**Free convection at a vertical electrode at high Schmidt number**

**Result**

A flat vertical cathode of height H works at the limiting current in an electrolyte that is at rest far away. The distance x is measured upward from the lower edge. With

Gr = g H³ (Δρ/ρ_b)/ν², Gr_x = g x³ (Δρ/ρ_b)/ν², Sc = ν/D,

the local and the mean Sherwood number are

Sh_x = 0.503 (Gr_x Sc)^(1/4)
Sh_H = 0.670 (Gr Sc)^(1/4)

The local current density falls as x^(-1/4). The mean limiting current density grows as c_b^(5/4) when Δρ/ρ_b is proportional to c_b and the other properties are constant.

**Symbols and conventions**

- y is the distance from the cathode into the electrolyte; u and v are the velocities along x and y.
- c is the concentration of the reacting ion, c_b its bulk value and D its diffusivity.
- ν is the kinematic viscosity, g the acceleration of gravity and ρ_b the bulk density.
- Δρ > 0 is the bulk density minus the density at the cathode surface.
- i is the magnitude of the cathodic current density, n the number of electrons per ion and F the Faraday constant.
- Sh_x = i x/(nFDc_b) uses the local current density; Sh_H = i_mean H/(nFDc_b) uses the mean over the height.

**Premises**

1. The flow is steady, laminar and two-dimensional. The solution does not slip at the cathode or pass through it.
2. The reacting ion moves by diffusion and convection; its migration is neglected. At the limiting current c = 0 at the surface.
3. The density is a linear function of c alone, and its variation enters only the buoyancy (Boussinesq approximation). D and ν are constant.
4. Sc ≫ 1 and Gr ≫ Sc. The result is the leading order in these limits.

**Proof**

*Step 1. Balance of forces.* Define θ = 1 − c/c_b, which is 1 at the cathode and 0 in the bulk. By premise 3 the buoyancy per unit mass is Bθ, with B = gΔρ/ρ_b. It points upward because the depleted solution is lighter.

Let δ₀ be the scale of the diffusion layer thickness and U that of the velocity inside it. Viscous force balances buoyancy when νU/δ₀² = B. Convection balances diffusion when U/H = D/δ₀². Eliminating U gives

δ₀⁴ = νDH/B, hence δ₀/H = (Gr Sc)^(-1/4).

The ratio of inertia to viscous force in this layer is

(U²/H)/(νU/δ₀²) = Uδ₀²/(νH) = D/ν = 1/Sc.

Inertia therefore drops out at leading order. Outside the diffusion layer there is no buoyancy, and the dragged liquid comes to rest over a distance Δ₀ at which inertia and viscous force balance: U/H = ν/Δ₀². Comparison with U/H = D/δ₀² gives Δ₀/δ₀ = Sc^(1/2). The outer shear rate U/Δ₀ is thus smaller than the inner one, U/δ₀, by Sc^(-1/2). At leading order the diffusion layer ends with zero shear, while its velocity there need not vanish.

Also Δ₀/H = (Sc/Gr)^(1/4), so premise 4 makes both layers thin compared with H. Diffusion of ions and momentum along x is then dropped, and the pressure is the hydrostatic pressure of the bulk. What remains is

ν ∂²u/∂y² + Bθ = 0
u ∂θ/∂x + v ∂θ/∂y = D ∂²θ/∂y²
∂u/∂x + ∂v/∂y = 0

with u = v = 0 and θ = 1 at y = 0, and ∂u/∂y → 0 and θ → 0 at the outer edge.

*Step 2. Similarity form.* Put η = y/δ(x), θ = θ(η) and the stream function ψ = (Bδ³/ν) f(η). Continuity is satisfied by

u = ∂ψ/∂y = (Bδ²/ν) f′
v = −∂ψ/∂x = −(Bδ²/ν)(dδ/dx)(3f − ηf′).

The force balance becomes f‴ + θ = 0. In the ion balance ∂θ/∂x = −(η/δ)(dδ/dx)θ′, so the terms with ηf′ cancel and

θ″ + [Bδ³(dδ/dx)/(νD)] 3fθ′ = 0.

The bracket equals 1 if d(δ⁴)/dx = 4νD/B. With δ = 0 at the lower edge,

δ = (4νDx/B)^(1/4).

The problem is now free of parameters:

f‴ + θ = 0, θ″ + 3fθ′ = 0
f(0) = f′(0) = 0, θ(0) = 1, f″(∞) = 0, θ(∞) = 0.

*Step 3. Reduction to one integral equation.* Let m = −θ′(0). Stretch the coordinate by a constant a, η = as, and define G(s) as 3∫f dη from 0 to as. Integrating the second equation once gives θ′ = −m e^(−G). A second integration, with θ(∞) = 0, gives

θ = ma ∫ₛ^∞ e^(−G(t)) dt.

The condition θ(0) = 1 requires maI = 1, where I = ∫₀^∞ e^(−G) ds.

Since dG/ds = 3af, the first equation becomes

d⁴G/ds⁴ = 3a⁴f‴ = −(3a⁴/I) ∫ₛ^∞ e^(−G(t)) dt.

At s = 0, G and its first two derivatives vanish; at infinity its third derivative vanishes. Four integrations with these conditions give

G(s) = (3a⁴/I) ∫₀^∞ K(s,t) e^(−G(t)) dt
K = ts³/6 − s⁴/24 for s ≤ t
K = s²t²/4 − st³/6 + t⁴/24 for s ≥ t.

This kernel has fourth s-derivative −1 for s < t and 0 for s > t. Its value and first three derivatives are continuous at s = t, and it meets the conditions at both ends.

Fix a by G(1) = 1. Then 3a⁴/I = 1/J with J = ∫₀^∞ K(1,t) e^(−G(t)) dt, and m = 1/(aI) becomes

m = (3J)^(1/4)/I^(5/4).

*Step 4. The number m.* The equation is solved by successive substitution. From a trial G one forms S(s) = ∫K(s,t)e^(−G(t))dt and takes S(s)/S(1) as the next G. A function that this step leaves unchanged solves the integral equation with G(1) = 1.

The start is G = s². The integrals are evaluated by the trapezoidal rule with spacing 1/4 from 0 to 3. The profiles after seven and eight substitutions give m = 0.7110 and m = 0.7110. For the eighth, I = 0.896 and J = 0.0493.

*Step 5. Sherwood numbers.* The current density follows from the concentration gradient at the surface:

i = nFD (∂c/∂y) at y = 0 = nFDc_b m/δ(x).

Because δ grows as x^(1/4), i falls as x^(-1/4). Inserting δ,

Sh_x = mx/δ = m [Bx³/(4νD)]^(1/4) = (m/√2)(Gr_x Sc)^(1/4),

and m/√2 = 0.503. The mean of x^(-1/4) from 0 to H is (4/3)H^(-1/4). The mean current density is therefore 4/3 of the local value at x = H, so that

Sh_H = (4/3)(m/√2)(Gr Sc)^(1/4),

with the factor 0.670.

*Step 6. Dependence on concentration.* Let Δρ/ρ_b = βc_b with constant β. The mean limiting current density is

i_mean = (nFDc_b/H) × 0.670 × [gβc_bH³/(νD)]^(1/4).

One power of c_b comes from the ion supply and a quarter power from the buoyancy that drives the flow. Together they give c_b^(5/4). ∎

**Numerical illustration**

A copper cathode 10 cm high stands in a model solution of CuSO₄ and H₂SO₄. Copper deposits with n = 2, and g = 9.81 m/s². The solution has these assumed parameters:

| Parameter | Assumed value |
|---|---|
| c_b of Cu²⁺ | 100 mol/m³ |
| D of Cu²⁺ | 6 × 10⁻¹⁰ m²/s |
| ν | 10⁻⁶ m²/s |
| β | 1.5 × 10⁻⁴ m³/mol |

The relative density difference is βc_b = 0.0150. This gives Gr = 1.47 × 10⁸ and Sc = 1670, hence Gr Sc = 2.45 × 10¹¹. The two thickness ratios of step 1 are δ₀/H = 0.0014 and Δ₀/H = 0.058, and the inertia ratio is 1/Sc = 6.0 × 10⁻⁴.

The mean Sherwood number is Sh_H = 472, and the mean limiting current density is

i_mean = 2FDc_b Sh_H/H = 5.46 mA/cm².

At the upper edge δ = 0.201 mm, and the local current density is 4.10 mA/cm². At a height of 1 cm it is 7.28 mA/cm². Doubling c_b with the other parameters held fixed multiplies each of these current densities by 2^(5/4) = 2.38.

How unevenly is the limiting current distributed over the height of the cathode? The plot shows the local current density against x for H = 10 cm and c_b = 100 mol/m³, with the other parameters as in the table, and the mean over the whole height as a horizontal line. The local value drops steeply near the lower edge and slowly further up; it crosses the mean at x = 3.16 cm, so that most of the cathode receives less than the mean current density.

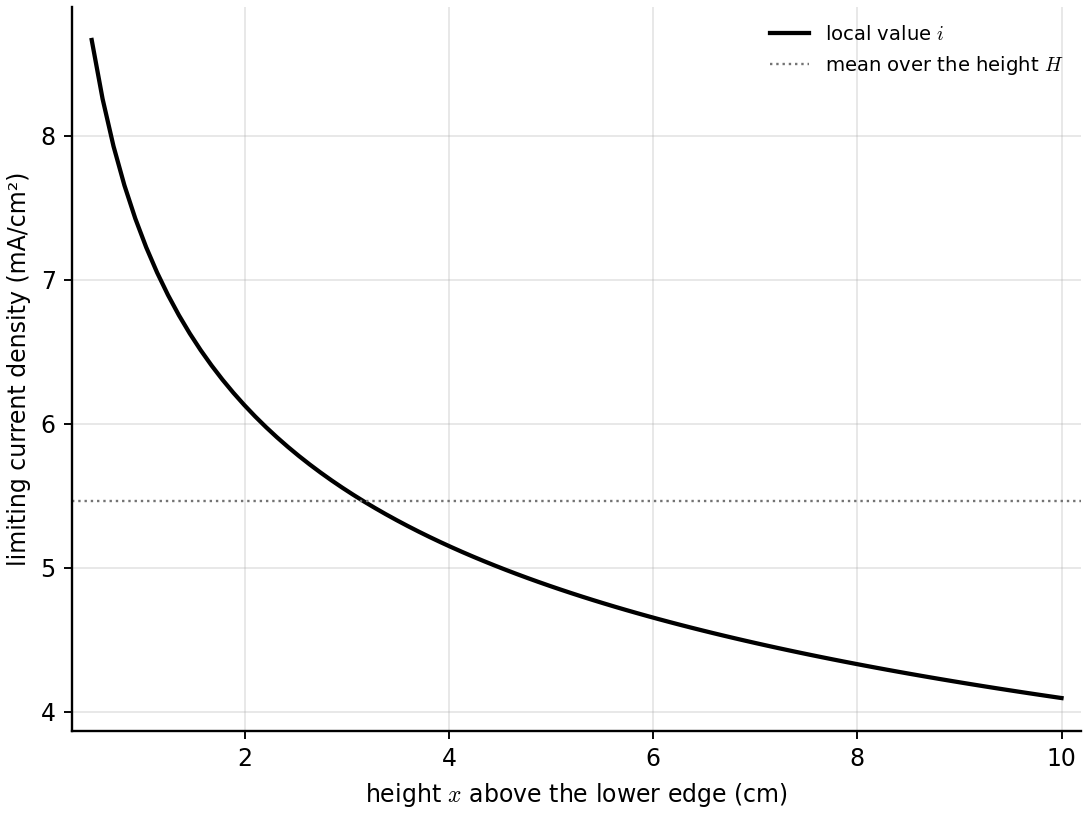

